Appendix: Decomposition potentials of a semiconductor electrode and its stability criteria

1. Premises and conventions

A binary solid MX is in contact with an electrolyte at constant temperature T and pressure. M is the metal. X stands for the non-metal in its reference state, in the amount contained in one formula unit, so that X = ½ O₂ for an oxide MO. The ion M^(z+) carries z positive charges, and X^(z−) is the reduced form of X. For an oxide in acid, z = 2 and X^(2−) is shorthand for the combination H₂O − 2 H⁺: its chemical potential is that of water minus twice that of H⁺, and its charge is −2.

The symbol μ denotes a molar chemical potential, or an electrochemical potential for a charged species. All ions are taken at the same inner potential of the electrolyte. The Gibbs energy ΔG of a reaction is the sum of μ over products minus the sum over reactants. A reaction can proceed spontaneously if ΔG < 0 and cannot if ΔG > 0. A superscript ° marks standard states. The solids MX and M are pure, so their activities are 1.

An electron level E is an energy per electron. The level E_SHE of the standard hydrogen electrode is defined by the equilibrium H⁺ + e⁻ ⇌ ½ H₂ in standard states:

(1) N_A E_SHE = ½ μ°(H₂) − μ°(H⁺).

Every electron level is converted to a potential against this electrode by

(2) U = −(E − E_SHE)/e, with F = N_A e.

A lower electron energy therefore corresponds to a more positive potential.

The standard potentials U°_M of the couple M^(z+)/M and U°_X of the couple X/X^(z−) are those of the reductions M^(z+) + z e⁻ → M and X + z e⁻ → X^(z−). At the standard potential each reduction is in equilibrium with electrons of that potential. By (2) such electrons have the molar energy N_A E_SHE − F U°, which gives

(3) zF U°_M = μ°(M^(z+)) − μ°(M) + z N_A E_SHE,
(4) zF U°_X = μ°(X) − μ°(X^(z−)) + z N_A E_SHE.

The Gibbs energy of formation belongs to M + X → MX:

(5) Δ_fG° = μ°(MX) − μ°(M) − μ°(X).

Electrons and holes at the surface of the semiconductor have the quasi-Fermi levels E_Fn and E_Fp. Equation (2) turns these into the potentials U_Fn and U_Fp. The band edges at the surface, E_C and E_V, become U_C and U_V in the same way. Since E_C − E_V is the gap E_g,

(6) U_V = U_C + E_g/e.

The carriers are assumed to be non-degenerate in the sense that both quasi-Fermi levels lie in the gap, edges included. Hence U_Fn and U_Fp each lie between U_C and U_V.

2. Oxidation of the lattice by holes

The anodic decomposition reaction is

MX + z h⁺ → M^(z+) + X.

Consuming a hole places an electron in the valence band. The molar electrochemical potential of holes is therefore −N_A E_Fp, and in standard states

(7) ΔG°_h = μ°(M^(z+)) + μ°(X) − μ°(MX) + z N_A E_Fp.

Equation (3) gives μ°(M^(z+)) = μ°(M) + zF U°_M − z N_A E_SHE. Equation (5) gives μ°(X) − μ°(MX) = −μ°(M) − Δ_fG°. On insertion, μ°(M) cancels:

ΔG°_h = zF U°_M − Δ_fG° + z N_A (E_Fp − E_SHE).

By (2) the last term equals −zF U_Fp. The result is

(8) ΔG°_h = −zF (U_Fp − U°_p,dec),

(9) U°_p,dec = U°_M − Δ_fG°/(zF).

The potential U°_p,dec is the value of U_Fp at which the anodic decomposition is in equilibrium. A more positive hole potential drives the reaction forward. A more negative Δ_fG° raises U°_p,dec at fixed U°_M, because breaking up the compound then costs more energy.

3. Reduction of the lattice by electrons

The cathodic decomposition reaction is

MX + z e⁻ → M + X^(z−).

For an oxide in acid this reads MO + 2 H⁺ + 2 e⁻ → M + H₂O. Its Gibbs energy in standard states is

(10) ΔG°_e = μ°(M) + μ°(X^(z−)) − μ°(MX) − z N_A E_Fn.

Equation (4) gives μ°(X^(z−)) = μ°(X) − zF U°_X + z N_A E_SHE. Equation (5) gives μ°(M) + μ°(X) − μ°(MX) = −Δ_fG°. Therefore

ΔG°_e = −Δ_fG° − zF U°_X − z N_A (E_Fn − E_SHE).

By (2) the last term is +zF U_Fn, so that

(11) ΔG°_e = −zF (U°_n,dec − U_Fn),

(12) U°_n,dec = U°_X + Δ_fG°/(zF).

The formation energy enters (9) and (12) with opposite signs. Electrons drive the reduction if their potential is more negative than U°_n,dec.

4. Other activities

Away from standard states, each dissolved or gaseous species contributes an additional RT ln a to its chemical potential. In the anodic reaction M^(z+) and X are products, so RT ln(a_M a_X) is added to ΔG°_h. Here a_M is the activity of the ion, and a_X is that of X in the amount defined above. For X = ½ O₂ treated as an ideal gas, a_X is the square root of the oxygen pressure divided by the standard pressure. The form of (8) is kept if the decomposition potential becomes

(13) U_p,dec = U°_p,dec + (RT/zF) ln(a_M a_X).

In the cathodic reaction X^(z−) is a product, and RT ln a(X^(z−)) is added to ΔG°_e. The form of (11) is kept with

(14) U_n,dec = U°_n,dec − (RT/zF) ln a(X^(z−)).

For an oxide in acid, a(X^(2−)) means a(H₂O)/a(H⁺)². At unit water activity and with pH = −log₁₀ a(H⁺), equation (14) becomes U_n,dec = U°_n,dec − (RT ln 10/F) pH.

From here on, U_p,dec and U_n,dec denote the potentials at the actual activities, and

(15) ΔG_h = −zF (U_Fp − U_p,dec), ΔG_e = −zF (U_n,dec − U_Fn).

5. Stability criteria

Call the solid absolutely stable against its carriers if ΔG_h > 0 and ΔG_e > 0 for every quasi-Fermi potential allowed by the premises.

By (15), ΔG_h > 0 means U_Fp < U_p,dec. The largest allowed value of U_Fp is U_V. If U_p,dec > U_V, the condition holds over the whole range. If U_p,dec ≤ U_V, it fails at U_Fp = U_V. The condition on the band edge is thus both sufficient and necessary.

Likewise, ΔG_e > 0 means U_Fn > U_n,dec. The smallest allowed value of U_Fn is U_C. The condition holds over the whole range if U_n,dec < U_C, and it fails at U_Fn = U_C otherwise. Absolute stability is therefore equivalent to the pair

(16) U_p,dec > U_V and U_n,dec < U_C.

Subtracting the second inequality from the first and using (6) gives a necessary condition that does not contain the position of the bands:

(17) U_p,dec − U_n,dec > E_g/e.

If (17) is violated, no common shift of the two band edges can satisfy both parts of (16).

A solid that fails (16) can still be stable at particular carrier potentials. In the dark and at electronic equilibrium, U_Fn and U_Fp have a common value U. Neither decomposition reaction is then driven if U_n,dec < U < U_p,dec.

6. Dissolution without carriers

The criteria (16) concern reactions that consume electrons or holes. The reaction MX → M^(z+) + X^(z−) consumes neither. It is the sum of MX → M^(z+) + X + z e⁻ and X + z e⁻ → X^(z−), with the electrons at any common level. Taking this level at E_SHE, the first step has the Gibbs energy zF U_p,dec and the second has −zF U_X, where U_X is the potential of the couple X/X^(z−) at the actual activities. The sum is

(18) ΔG_chem = zF (U_p,dec − U_X).

Chemical dissolution is downhill if U_p,dec < U_X. It requires a separate check even when (16) is satisfied.

7. Protection by a redox couple

Let the electrolyte contain a one-electron couple Ox/Red with potential U_redox at the actual activities. Hole capture by the reduced form, Red + h⁺ → Ox, has the Gibbs energy −F (U_Fp − U_redox) by the same steps that led to (8). The driving energies per hole, counted positive when the reaction is downhill, are

(19) A_redox = e (U_Fp − U_redox), A_dec = e (U_Fp − U_p,dec).

Their difference does not depend on the hole potential:

(20) A_redox − A_dec = e (U_p,dec − U_redox).

Suppose that U_redox < U_p,dec. Three consequences follow.

First, any hole potential that drives decomposition also drives the oxidation of Red, with the larger driving energy.

Second, for U_redox < U_Fp < U_p,dec the couple is oxidised while the lattice is not. This interval can be used as far as it overlaps the allowed range from U_C to U_V.

Third, the oxidised form cannot itself attack the lattice, because z Ox + MX → z Red + M^(z+) + X has the Gibbs energy zF (U_p,dec − U_redox) > 0.

If instead U_redox ≥ U_p,dec, every hole potential that oxidises Red also drives decomposition, and the protected interval does not exist. The inequality

(21) U_redox < U_p,dec

is therefore the thermodynamic condition under which a couple can protect a photoanode. If U_Fp exceeds U_p,dec, both reactions are downhill. The share of holes taken by the couple then depends on rate constants, which do not enter this derivation.

For an oxide in acid, water oxidation is the reverse of the couple X/X^(2−), so its potential is U_X. Comparison of (21) with (18) shows that water oxidation meets the protection condition if and only if chemical dissolution is uphill.

8. Numerical illustration: a model of ZnO in acid

The anodic reaction is ZnO + 2 h⁺ → Zn²⁺ + ½ O₂, with z = 2. All species are in standard states, which implies pH 0, and T = 298 K. The band gap is the compiled value E_g = 3.44 eV (Miglio 2020), which the model uses at this temperature. The remaining parameters are assumed: U°_M = −0.76 V, U°_X = 1.23 V, Δ_fG° = −320 kJ/mol and U_C = −0.1 V. All potentials refer to the standard hydrogen electrode, and the results are those of the model.

Equation (9) gives the anodic decomposition potential:

U_p,dec = −0.76 V + 1.66 V = 0.898 V.

Equation (12) gives U_n,dec = −0.428 V, and (6) gives U_V = 3.34 V.

The cathodic criterion U_n,dec < U_C is met. The anodic criterion fails, because U_p,dec lies below U_V by 2.44 V. The separation U_p,dec − U_n,dec is 1.33 V, which is smaller than E_g/e. By (17), no shift of the bands would make this model absolutely stable.

The stability criteria (16) are illustrated by plotting both decomposition potentials against Δ_fG° in standard states, with U°_M = −0.76 V, U°_X = 1.23 V, U_C = −0.1 V and E_g = 3.44 eV held fixed. As Δ_fG° becomes more negative, U_n,dec falls below U_C at −257 kJ/mol, but U_p,dec rises above U_V only at −791 kJ/mol. The model oxide lies between these two values, where only the cathodic criterion is met.

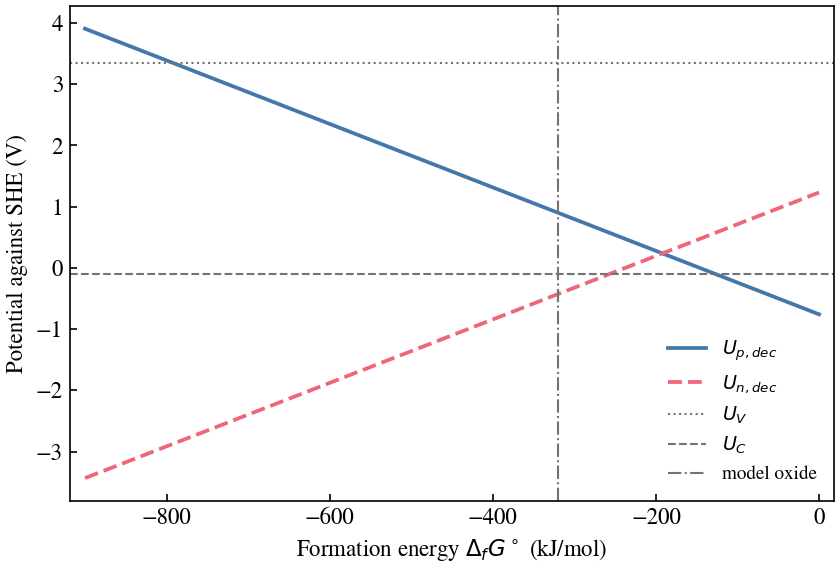

For the illuminated surface, assume a hole density p = 1 × 10¹⁰ cm⁻³ and an effective valence-band density of states N_V = 1 × 10¹⁹ cm⁻³. Boltzmann statistics, p = N_V exp[−(E_Fp − E_V)/(k_B T)], together with (2) gives

U_Fp = U_V − (k_B T/e) ln(N_V/p) = 2.81 V.

This is more positive than U_p,dec, so the holes drive decomposition with A_dec = 1.91 eV per hole.

Now add a couple with the assumed potential U_redox = 0.5 V. It satisfies (21), and its driving energy is A_redox = 2.31 eV per hole, larger than A_dec by 0.398 eV. To reach the interval in which the couple is oxidised and the lattice is not, the hole density would have to fall below

p* = N_V exp[−e (U_V − U_p,dec)/(k_B T)] = 5.1 × 10⁻²³ cm⁻³.

The assumed density is larger than p*. Protection in this model therefore requires that the couple capture holes faster than the lattice does.

Water oxidation does not meet (21), since U_X > U_p,dec. Correspondingly, (18) gives ΔG_chem = −64.0 kJ/mol, so the model oxide can also dissolve in the acid without any carriers. A redox couple that captures holes leaves this value unchanged at fixed activities.

The model thus places the anodic decomposition potential at 0.90 V against the standard hydrogen electrode, inside the band gap and negative of the valence-band edge.